# Minimal coupling from the Lorentz-force Lagrangian

## 1. Premises and conventions

Units are SI. The indices $i,j,k$ run over $x,y,z$, and a repeated index is summed. The position $\mathbf r$ has components $x_i$, and $\mathbf v=\dot{\mathbf r}$. We write $\partial_i=\partial/\partial x_i$ and $\partial_t=\partial/\partial t$, and fix $\epsilon_{xyz}=+1$. The Lagrangian is $\mathcal L$; the letter $\mathbf L$ is kept for angular momentum.

**P1 (particle).** A spinless point particle of mass $m$ and charge $q$ moves nonrelativistically. The sign of the charge is contained in $q$. For an electron $q=-e$ with $e>0$.

**P2 (fields).** The fields $\mathbf E$ and $\mathbf B$ are prescribed and classical, and the particle does not act back on them. They derive from smooth real potentials $\phi(\mathbf r,t)$ and $\mathbf A(\mathbf r,t)$:

$$\mathbf E=-\nabla\phi-\partial_t\mathbf A,\qquad \mathbf B=\nabla\times\mathbf A. \tag{1}$$

**P3 (force).** The classical motion obeys the Lorentz force law,

$$m\dot{\mathbf v}=q\,(\mathbf E+\mathbf v\times\mathbf B). \tag{2}$$

**P4 (quantisation).** The position and its canonical momentum become operators with $[x_i,p_j]=i\hbar\,\delta_{ij}$, represented by $\mathbf p=-i\hbar\nabla$. The state obeys $i\hbar\,\partial_t\psi=H\psi$ with a Hermitian Hamiltonian $H$. Operator identities are understood on smooth wavefunctions that decay fast enough for boundary terms to vanish.

The second relation in (1) is needed in components:

$$\partial_iA_j-\partial_jA_i=\epsilon_{ijk}B_k. \tag{3}$$

For $(i,j)=(x,y)$ this is the definition of $B_z$. The other cases follow by cyclic permutation and antisymmetry.

## 2. The Lagrangian

**Claim.** The Euler–Lagrange equations of

$$\mathcal L(\mathbf r,\mathbf v,t)=\tfrac12 m\mathbf v^2+q\,\mathbf v\cdot\mathbf A(\mathbf r,t)-q\,\phi(\mathbf r,t) \tag{4}$$

are the force law (2).

**Proof.** Treat $\mathbf r$ and $\mathbf v$ as independent variables. The partial derivatives are

$$\frac{\partial\mathcal L}{\partial v_i}=mv_i+qA_i,\qquad \frac{\partial\mathcal L}{\partial x_i}=q\,v_j\,\partial_iA_j-q\,\partial_i\phi. \tag{5}$$

Along a trajectory, $\mathbf A$ changes through its explicit time dependence and through the motion of the particle. The chain rule gives

$$\frac{d}{dt}\frac{\partial\mathcal L}{\partial v_i}=m\dot v_i+q\,\partial_tA_i+q\,v_j\,\partial_jA_i .$$

The Euler–Lagrange equation equates this to $\partial\mathcal L/\partial x_i$. Solve for $m\dot v_i$:

$$m\dot v_i=q\,(-\partial_i\phi-\partial_tA_i)+q\,v_j\,(\partial_iA_j-\partial_jA_i).$$

The first bracket is $E_i$ by (1). By (3), the second term is $q\,\epsilon_{ijk}v_jB_k=q\,(\mathbf v\times\mathbf B)_i$. The sum is the right side of (2), which proves the claim.

## 3. Canonical momentum and Hamiltonian

The canonical momentum is defined by $p_i=\partial\mathcal L/\partial v_i$. From (5),

$$\mathbf p=m\mathbf v+q\mathbf A. \tag{6}$$

Define the **kinetic momentum**

$$\boldsymbol\pi=\mathbf p-q\mathbf A=m\mathbf v. \tag{7}$$

The matrix $\partial^2\mathcal L/\partial v_i\partial v_j=m\,\delta_{ij}$ is invertible, and (6) has the unique solution $\mathbf v=\boldsymbol\pi/m$. The Legendre transform $H=\mathbf p\cdot\mathbf v-\mathcal L$ is therefore well defined. Insert (4) and (6):

$$H=(m\mathbf v+q\mathbf A)\cdot\mathbf v-\tfrac12m\mathbf v^2-q\,\mathbf v\cdot\mathbf A+q\phi=\tfrac12m\mathbf v^2+q\phi .$$

The terms linear in $\mathbf v$ cancel. A Hamiltonian is a function of $\mathbf r$, $\mathbf p$ and $t$, so eliminate $\mathbf v$ with (7):

$$\boxed{H=\frac{(\mathbf p-q\mathbf A)^2}{2m}+q\phi} \tag{8}$$

Equation (8) follows from the free relation $H=\mathbf p^2/2m$ by the replacements $\mathbf p\to\mathbf p-q\mathbf A$ and $H\to H-q\phi$. This rule is called **minimal coupling**.

Hamilton's equations for (8) are

$$\dot x_i=\frac{\partial H}{\partial p_i}=\frac{\pi_i}{m},\qquad \dot p_i=-\frac{\partial H}{\partial x_i}=\frac qm\,\pi_j\,\partial_iA_j-q\,\partial_i\phi .$$

The first restates (7). With $\pi_j=mv_j$, the second reads $\dot p_i=\partial\mathcal L/\partial x_i$, which is the Euler–Lagrange equation of Section 2. Hence (8) generates the motion (2).

Along a solution, the contributions of $\dot{\mathbf r}$ and $\dot{\mathbf p}$ to $dH/dt$ cancel by Hamilton's equations. What remains is the explicit time dependence,

$$\frac{dH}{dt}=q\,\partial_t\phi-q\,\mathbf v\cdot\partial_t\mathbf A .$$

For static potentials $H$ is thus conserved.

## 4. Gauge transformations in the classical theory

For a smooth real function $\chi(\mathbf r,t)$ define

$$\mathbf A'=\mathbf A+\nabla\chi,\qquad \phi'=\phi-\partial_t\chi. \tag{9}$$

The curl of a gradient vanishes, so $\mathbf B'=\mathbf B$. The two extra terms in $\mathbf E'$ are $\nabla\partial_t\chi$ and $-\partial_t\nabla\chi$, which cancel, so $\mathbf E'=\mathbf E$.

Insert (9) into (4):

$$\mathcal L'=\mathcal L+q\,(\mathbf v\cdot\nabla\chi+\partial_t\chi)=\mathcal L+q\,\frac{d\chi}{dt}.$$

The action changes by $q$ times the difference of $\chi$ between the end points. Variations with fixed end points leave this difference unchanged, so both Lagrangians have the same trajectories. On a given trajectory, (6)–(8) give

$$\mathbf p'=\mathbf p+q\nabla\chi,\qquad \boldsymbol\pi'=\boldsymbol\pi,\qquad H'=H-q\,\partial_t\chi .$$

The canonical momentum depends on the gauge. The kinetic momentum is gauge invariant.

## 5. The Hamiltonian operator

### Ordering

For a function $f(\mathbf r,t)$, the product rule gives $p_i(f\psi)=f\,p_i\psi-i\hbar\,(\partial_if)\,\psi$, that is,

$$[p_i,f]=-i\hbar\,\partial_if. \tag{10}$$

Set $f=A_i$ and sum over $i$:

$$\mathbf p\cdot\mathbf A-\mathbf A\cdot\mathbf p=-i\hbar\,(\nabla\cdot\mathbf A). \tag{11}$$

The classical product $\mathbf p\cdot\mathbf A$ in (8) therefore needs an ordering. Consider the family $\lambda\,\mathbf p\cdot\mathbf A+(1-\lambda)\,\mathbf A\cdot\mathbf p$ with real $\lambda$. Taking the adjoint exchanges the two products. By (11), the operator minus its adjoint is $-i\hbar\,(2\lambda-1)\,\nabla\cdot\mathbf A$. Hermiticity for arbitrary $\mathbf A$, required by P4, fixes $\lambda=1/2$.

This symmetric ordering is the one obtained by squaring the operator $\boldsymbol\pi=\mathbf p-q\mathbf A$:

$$H=\frac{\boldsymbol\pi^2}{2m}+q\phi=\frac{\mathbf p^2}{2m}-\frac{q}{2m}(\mathbf p\cdot\mathbf A+\mathbf A\cdot\mathbf p)+\frac{q^2\mathbf A^2}{2m}+q\phi. \tag{12}$$

Use (11) to move $\mathbf p$ to the right:

$$H=\frac{\mathbf p^2}{2m}+q\phi-\frac qm\,\mathbf A\cdot\mathbf p+\frac{i\hbar q}{2m}(\nabla\cdot\mathbf A)+\frac{q^2\mathbf A^2}{2m}. \tag{13}$$

### Commutators

Since $\mathbf A$ commutes with $\mathbf r$, we have $[x_i,\pi_j]=i\hbar\,\delta_{ij}$. For two components of $\boldsymbol\pi$, (10) and (3) give

$$[\pi_i,\pi_j]=-q\,[p_i,A_j]-q\,[A_i,p_j]=i\hbar q\,(\partial_iA_j-\partial_jA_i)=i\hbar q\,\epsilon_{ijk}B_k. \tag{14}$$

### Equations of motion

In the Heisenberg picture an operator $O$ obeys $\dot O=(i/\hbar)[H,O]+\partial_tO$. For the position, $[\boldsymbol\pi^2,x_i]=-2i\hbar\,\pi_i$, so

$$\dot x_i=\pi_i/m .$$

For the kinetic momentum there are three contributions. The kinetic energy gives, by (14),

$$\frac{i}{2m\hbar}\,[\pi_j\pi_j,\pi_i]=\frac{i}{2m\hbar}\big(\pi_j[\pi_j,\pi_i]+[\pi_j,\pi_i]\pi_j\big)=\frac{q}{2m}\,\epsilon_{ijk}(\pi_jB_k+B_k\pi_j).$$

The potential energy gives $(i/\hbar)[q\phi,\pi_i]=-q\,\partial_i\phi$, by (10). The explicit time dependence gives $\partial_t\pi_i=-q\,\partial_tA_i$. The last two add up to $qE_i$. With the velocity operator $\mathbf v=\boldsymbol\pi/m$,

$$m\dot{\mathbf v}=q\mathbf E+\frac q2\,(\mathbf v\times\mathbf B-\mathbf B\times\mathbf v). \tag{15}$$

This is the force law (2) in Hermitian ordering. For uniform $\mathbf B$ the operators $\mathbf v$ and $\mathbf B$ commute, and the magnetic term reduces to $q\,\mathbf v\times\mathbf B$.

## 6. Gauge covariance of the Schrödinger equation

Accompany (9) by the unitary transformation

$$\psi'=U\psi,\qquad U=e^{iq\chi/\hbar}. \tag{16}$$

Differentiating the phase gives

$$\mathbf p\,(U\psi)=U\,(\mathbf p+q\nabla\chi)\,\psi,\qquad i\hbar\,\partial_t(U\psi)=U\,(i\hbar\,\partial_t-q\,\partial_t\chi)\,\psi .$$

The extra terms cancel against those in $\mathbf A'$ and $\phi'$:

$$(\mathbf p-q\mathbf A')\,\psi'=U\,(\mathbf p-q\mathbf A)\,\psi,\qquad (i\hbar\,\partial_t-q\phi')\,\psi'=U\,(i\hbar\,\partial_t-q\phi)\,\psi .$$

The first identity holds for any $\psi$, so it can be applied twice. Let $H'$ be the operator (12) built from $\mathbf A'$ and $\phi'$. Then

$$(i\hbar\,\partial_t-H')\,\psi'=U\,(i\hbar\,\partial_t-H)\,\psi. \tag{17}$$

Three consequences follow.

- If $\psi$ solves the Schrödinger equation in one gauge, $\psi'$ solves it in the other.
- The density $|\psi|^2$ and the expectation value of $\boldsymbol\pi$ are gauge invariant.
- For time-independent $\chi$, (17) reduces to $H'=UHU^\dagger$. The two Hamiltonians then have the same spectrum.

## 7. Uniform magnetic field

**P5 (uniform field).** The field $\mathbf B$ is uniform and constant, and $\phi$ is static. The $z$ axis lies along the field: $\mathbf B=B\,\hat{\mathbf z}$ with $B>0$.

Choose the **symmetric gauge**,

$$\mathbf A=\tfrac12\,\mathbf B\times\mathbf r=\tfrac12B\,(-y,\;x,\;0). \tag{18}$$

Its curl has vanishing $x$ and $y$ components, and $\partial_xA_y-\partial_yA_x=B/2+B/2=B$. It therefore describes the field of P5. Now evaluate the three terms of (13) that contain $\mathbf A$.

**Divergence.** Each component $A_i$ in (18) is independent of its own coordinate $x_i$, so $\nabla\cdot\mathbf A=0$.

**Linear term.** Define the canonical angular momentum $\mathbf L=\mathbf r\times\mathbf p$. A cyclic permutation of the indices of $\epsilon_{ijk}$ gives

$$\mathbf A\cdot\mathbf p=\tfrac12\,\epsilon_{ijk}B_jx_kp_i=\tfrac12\,B_j\,\epsilon_{jki}\,x_kp_i=\tfrac12\,\mathbf B\cdot\mathbf L .$$

The position stays to the left of the momentum throughout, so no commutator arises.

**Quadratic term.** Let $\rho^2=x^2+y^2$ be the squared distance from the $z$ axis. Lagrange's identity gives

$$\mathbf A^2=\tfrac14\left[B^2r^2-(\mathbf B\cdot\mathbf r)^2\right]=\tfrac14B^2\rho^2 .$$

Insert the three results into (13):

$$\boxed{H=\frac{\mathbf p^2}{2m}+q\phi-\frac{q}{2m}\,\mathbf B\cdot\mathbf L+\frac{q^2B^2}{8m}\,(x^2+y^2)} \tag{19}$$

No term was dropped between (12) and (19). Under P1–P5, equation (19) holds for every value of $B$. Write it as $H=H_0+H_Z+H_D$, with

$$H_0=\frac{\mathbf p^2}{2m}+q\phi,\qquad H_Z=-\frac{qB}{2m}\,L_z,\qquad H_D=\frac{q^2B^2}{8m}\,\rho^2. \tag{20}$$

## 8. Paramagnetic and diamagnetic terms

### Magnetic moment

Define the moment along the field by $\mu_z=-\partial H/\partial B$, at fixed $\mathbf r$ and $\mathbf p$. From (20),

$$\mu_z=\frac{q}{2m}\,L_z-\frac{q^2B}{4m}\,\rho^2. \tag{21}$$

The first part contains no $B$. It is the $z$ component of $\boldsymbol\mu_L=q\mathbf L/2m$, and $H_Z=-\boldsymbol\mu_L\cdot\mathbf B$. The energy is lowered when this moment points along the field. $H_Z$ is called the **paramagnetic** or orbital **Zeeman** term.

The second part is proportional to $B$ and points against the field for either sign of $q$. The corresponding energy $H_D$ is a non-negative operator. It is called the **diamagnetic** term.

The two parts combine into one kinetic quantity. By (18), $xA_y-yA_x=B\rho^2/2$, so

$$(\mathbf r\times\boldsymbol\pi)_z=L_z-\tfrac12\,qB\rho^2,\qquad \mu_z=\frac{q}{2m}\,(\mathbf r\times\boldsymbol\pi)_z .$$

By Section 6, the expectation value of the last expression is gauge invariant.

### The split depends on the gauge

Take $\chi=Bxy/2$ in (9). This turns (18) into the Landau gauge $\mathbf A'=(0,\,Bx,\,0)$, which also has zero divergence. Equation (13) now gives

$$H'=H_0-\frac{qB}{m}\,x\,p_y+\frac{q^2B^2}{2m}\,x^2 .$$

Consider a state whose density is symmetric about the $z$ axis, so that $\langle x^2\rangle=\langle\rho^2\rangle/2$. The transformation (16) preserves the density. The term in $B^2$ then has the expectation value $q^2B^2\langle\rho^2\rangle/4m$, twice that of $H_D$. Yet $H'=UHU^\dagger$, so the total energy is unchanged.

A ratio of separate terms thus refers to a stated gauge. Below, $H_Z$ and $H_D$ refer to (18) with the origin at the centre of force, and Section 10 expresses their ratio through eigenvalues.

## 9. The hydrogen 2p level

**P6 (model atom).** The particle is an electron, $q=-e$ and $m=m_e$, bound to a point charge $+e$ fixed at the origin. By P1 the model has no spin and no relativistic terms. The potential energy is

$$q\phi=-\frac{e^2}{4\pi\varepsilon_0r}.$$

The steps from (12) to (19) take no derivative of $\phi$, so its singularity at the origin does not affect them.

### Scales

Define the Bohr radius, the Hartree energy, the Bohr magneton and a dimensionless field:

$$a_0=\frac{4\pi\varepsilon_0\hbar^2}{m_ee^2},\qquad E_h=\frac{\hbar^2}{m_ea_0^2},\qquad \mu_B=\frac{e\hbar}{2m_e},\qquad b=\frac{B}{B_0},\quad B_0=\frac{\hbar}{ea_0^2}.$$

Then $\mu_BB=bE_h/2$ and $e^2B^2a_0^2/m_e=b^2E_h$. With $q=-e$, (20) becomes

$$H_Z=+\mu_BB\,\frac{L_z}{\hbar}=\frac b2\,E_h\,\frac{L_z}{\hbar},\qquad H_D=\frac{b^2}{8}\,E_h\,\frac{\rho^2}{a_0^2}. \tag{22}$$

### States at zero field

We use the known spectrum of the Coulomb Hamiltonian $H_0$. The bound states have energies $E_n=-E_h/2n^2$, with $n=1,2,\dots$, orbital quantum number $l<n$, $L_z=\hbar m_l$ with $|m_l|\le l$, and parity $(-1)^l$. The continuous spectrum starts at zero.

The normalised 2p states ($n=2$, $l=1$), labelled by $m_l$ and with a free choice of overall phases, are

$$\psi_{\pm1}=\frac{(x\pm iy)\,e^{-r/2a_0}}{\sqrt{64\pi a_0^5}},\qquad \psi_0=\frac{z\,e^{-r/2a_0}}{\sqrt{32\pi a_0^5}}. \tag{23}$$

### Symmetry sectors

Each of $H_0$, $H_Z$ and $H_D$ is invariant under rotations about the $z$ axis and under inversion $\mathbf r\to-\mathbf r$. Hence $H$ does not connect states of different $m_l$ or different parity.

The three 2p states are odd and have distinct $m_l$. The 2s state is even. The four states with $n=2$ therefore lie in four different sectors, and $H$ has no off-diagonal elements among them.

Within a sector, $H_Z$ is the constant $m_l\,\mu_BB$. It shifts every level of the sector by this amount and leaves the eigenfunctions unchanged. What remains is the operator

$$K=H_0+H_D .$$

### Expectation value of the diamagnetic term

Put $s=r/a_0$ and $u=z/r$, so that $\rho^2=a_0^2s^2(1-u^2)$. Integrating $|\psi_{m_l}|^2$ over the azimuth leaves a product of normalised distributions,

$$dP=\frac{s^4e^{-s}}{4!}\,ds\;w_{m_l}(u)\,du,\qquad w_{\pm1}=\tfrac34(1-u^2),\qquad w_0=\tfrac32u^2,$$

with $s\ge0$ and $-1\le u\le1$. The radial moments follow from $\int_0^\infty s^Ne^{-s}\,ds=N!$:

$$\langle s^2\rangle=\frac{6!}{4!}=30,\qquad \langle s^4\rangle=\frac{8!}{4!}=\frac{28}{15}\,\langle s^2\rangle^2. \tag{24}$$

The angular averages are

$$\langle1-u^2\rangle_{\pm1}=\frac34\int_{-1}^1(1-u^2)^2\,du=\frac45,\qquad \langle1-u^2\rangle_0=\frac32\int_{-1}^1u^2(1-u^2)\,du=\frac25 .$$

Multiply the radial and angular factors:

$$\langle\rho^2\rangle_{\pm1}=24\,a_0^2,\qquad \langle\rho^2\rangle_0=12\,a_0^2. \tag{25}$$

Let $D_{m_l}$ be the expectation value of $H_D$ in $\psi_{m_l}$, which is the first-order diamagnetic shift. By (22) and (25),

$$D_{\pm1}=3\,b^2E_h,\qquad D_0=\tfrac32\,b^2E_h. \tag{26}$$

### Bound on the higher orders

Fix one of the three 2p sectors and drop the label $m_l$. Odd parity requires odd $l$. The lowest eigenvalue of $H_0$ in the sector is therefore $E_2$, it is nondegenerate, and the rest of the spectrum lies at or above $E_3$. The gap is

$$\Delta=E_3-E_2=\left(\tfrac18-\tfrac1{18}\right)E_h=\tfrac5{72}\,E_h .$$

**P7 (field range).** The field satisfies $3b^2E_h<\Delta$, so that $D<\Delta$ in all three sectors.

Since $H_D\ge0$, the min–max principle leaves $K$ with at most one level below $E_3$, and with none below $E_2$. The trial state (23) has $\langle K\rangle=E_2+D<E_3$. By the variational principle that one level exists. Call it $E_2+\delta$; then $0\le\delta\le D$.

No spectrum of $K$ lies below $E_2+\delta$ or between $E_2+\delta$ and $E_3$. The operator $(K-E_2-\delta)(K-E_3)$ is therefore non-negative. Its expectation value in the trial state gives

$$\sigma^2+(D-\delta)(D-\Delta)\ge0,$$

where $\sigma^2$ is the variance of $K$. The trial state is an eigenstate of $H_0$, so $\sigma^2=\langle H_D^2\rangle-D^2$. Divide by $\Delta-D>0$:

$$0\le D-\delta\le\frac{\sigma^2}{\Delta-D}. \tag{27}$$

The variance needs two more angular averages:

$$\langle(1-u^2)^2\rangle_{\pm1}=\frac34\int_{-1}^1(1-u^2)^3\,du=\frac{24}{35},\qquad \langle(1-u^2)^2\rangle_0=\frac32\int_{-1}^1u^2(1-u^2)^2\,du=\frac8{35}.$$

With (24), the quotient $\langle\rho^4\rangle/\langle\rho^2\rangle^2$ is $2$ for $m_l=\pm1$ and $8/3$ for $m_l=0$. Hence $\sigma_{\pm1}^2=D_{\pm1}^2$ and $\sigma_0^2=\tfrac53D_0^2$. Dividing (27) by $D$ bounds the relative error $(D-\delta)/D$ by

$$\kappa_{\pm1}=\frac{D_{\pm1}}{\Delta-D_{\pm1}},\qquad \kappa_0=\frac53\,\frac{D_0}{\Delta-D_0}. \tag{28}$$

Both bounds are of order $b^2$ as $b\to0$, so $\delta=D+O(b^4)\,E_h$. The three levels of $H$ that grow out of the 2p level are

$$W_{m_l}=E_2+m_l\,\mu_BB+\delta_{m_l},\qquad (1-\kappa_{m_l})\,D_{m_l}\le\delta_{m_l}\le D_{m_l}. \tag{29}$$

## 10. Ratio of the diamagnetic to the Zeeman term

For $m_l=0$ the Zeeman term vanishes, and the whole shift is $\delta_0$. For $m_l=\pm1$ define $\eta$ as the ratio of the magnitudes of the two expectation values. With the magnetic length $\ell_B=\sqrt{\hbar/eB}$,

$$\eta=\frac{\langle H_D\rangle}{|\langle H_Z\rangle|}=\frac{e^2B^2\langle\rho^2\rangle/8m_e}{e\hbar B/2m_e}=\frac{\langle\rho^2\rangle}{4\,\ell_B^2}. \tag{30}$$

The ratio compares the transverse size of the state with the magnetic length. Insert (25) and use $a_0^2/\ell_B^2=b$:

$$\boxed{\eta=\frac{6\,ea_0^2B}{\hbar}=6\,\frac{B}{B_0}} \tag{31}$$

To express this ratio through eigenvalues, note that $K$ is a real differential operator. Complex conjugation thus commutes with $K$, preserves parity and maps the sector $m_l$ onto $-m_l$. It follows that $\delta_{+1}=\delta_{-1}$. By (29),

$$W_{+1}-W_{-1}=2\mu_BB,\qquad W_{+1}+W_{-1}-2E_2=2\,\delta_{+1}.$$

The Zeeman term sets the splitting of the pair, and the diamagnetic term sets the shift of its centre. The shift of the centre divided by half the splitting is

$$\eta_W=\frac{W_{+1}+W_{-1}-2E_2}{W_{+1}-W_{-1}},\qquad (1-\kappa_{\pm1})\,\eta\le\eta_W\le\eta. \tag{32}$$

Being built from eigenvalues, $\eta_W$ is unchanged by time-independent gauge transformations (Section 6). Equations (29) and (32) hold under P1–P7.

The field $B$ is varied in the figure, within the range of P7, to compare the magnitude $\mu_BB$ of the Zeeman shift with the diamagnetic shift $D_{\pm1}$ for the 2p states with $m_l=\pm1$. On the logarithmic axes the two are lines of slope 1 and 2, so their ratio $\eta$ grows in proportion to $B$, but the Zeeman term is the larger throughout. By (29) the exact shift $\delta_{\pm1}$ lies between $D_{\pm1}$ and the lower bound $(1-\kappa_{\pm1})D_{\pm1}$, which separate visibly only as $B$ approaches $B_0/10$ = 2.4 × 10⁴ T.

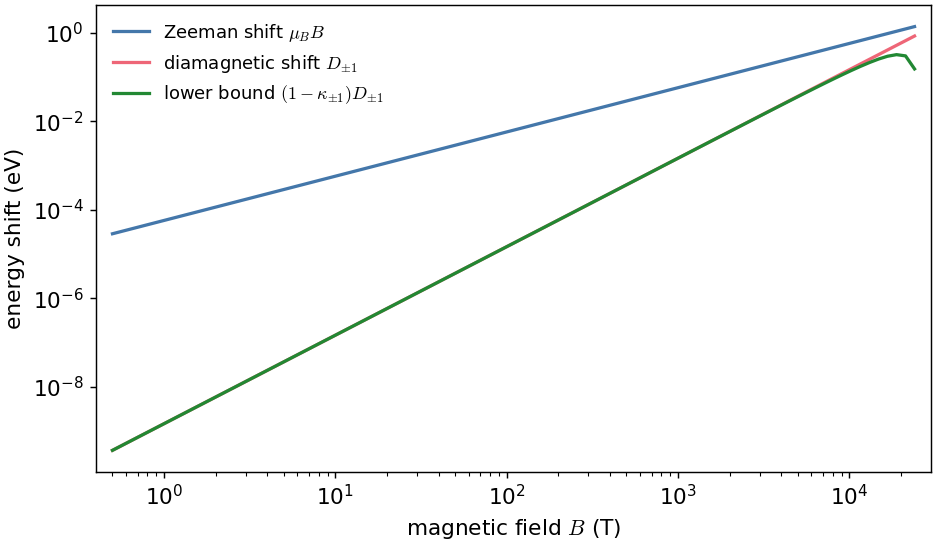

## 11. Numerical illustration: hydrogen 2p at 1 T

Take the model atom of P6 in a field of 1 T. The scales are $a_0$ = 0.0529 nm, $E_h$ = 27.2 eV and $B_0$ = 2.35 × 10⁵ T, so that $b$ = 4.25 × 10⁻⁶.

The gap is $\Delta$ = 1.89 eV, and $3b^2E_h$ = 1.48 × 10⁻⁹ eV is smaller, so P7 is satisfied. Equations (22), (26) and (28) give the following values.

| $m_l$ | Zeeman shift $m_l\mu_BB$ (eV) | Diamagnetic shift $D$ (eV) | Bound $\kappa$ on the relative error of $D$ |
|---|---|---|---|
| $+1$ | +5.79 × 10⁻⁵ | 1.48 × 10⁻⁹ | 7.8 × 10⁻¹⁰ |
| $0$ | 0 | 7.39 × 10⁻¹⁰ | 6.5 × 10⁻¹⁰ |
| $-1$ | −5.79 × 10⁻⁵ | 1.48 × 10⁻⁹ | 7.8 × 10⁻¹⁰ |

For $m_l=\pm1$ the transverse size is $\sqrt{\langle\rho^2\rangle}$ = 0.259 nm, and the magnetic length is $\ell_B$ = 25.7 nm. By (32), the eigenvalue ratio $\eta_W$ differs from $\eta$ by a fraction of at most 7.8 × 10⁻¹⁰. From (30), or equally from (31), the ratio of the diamagnetic to the Zeeman term is

$\eta$ = **2.55 × 10⁻⁵**.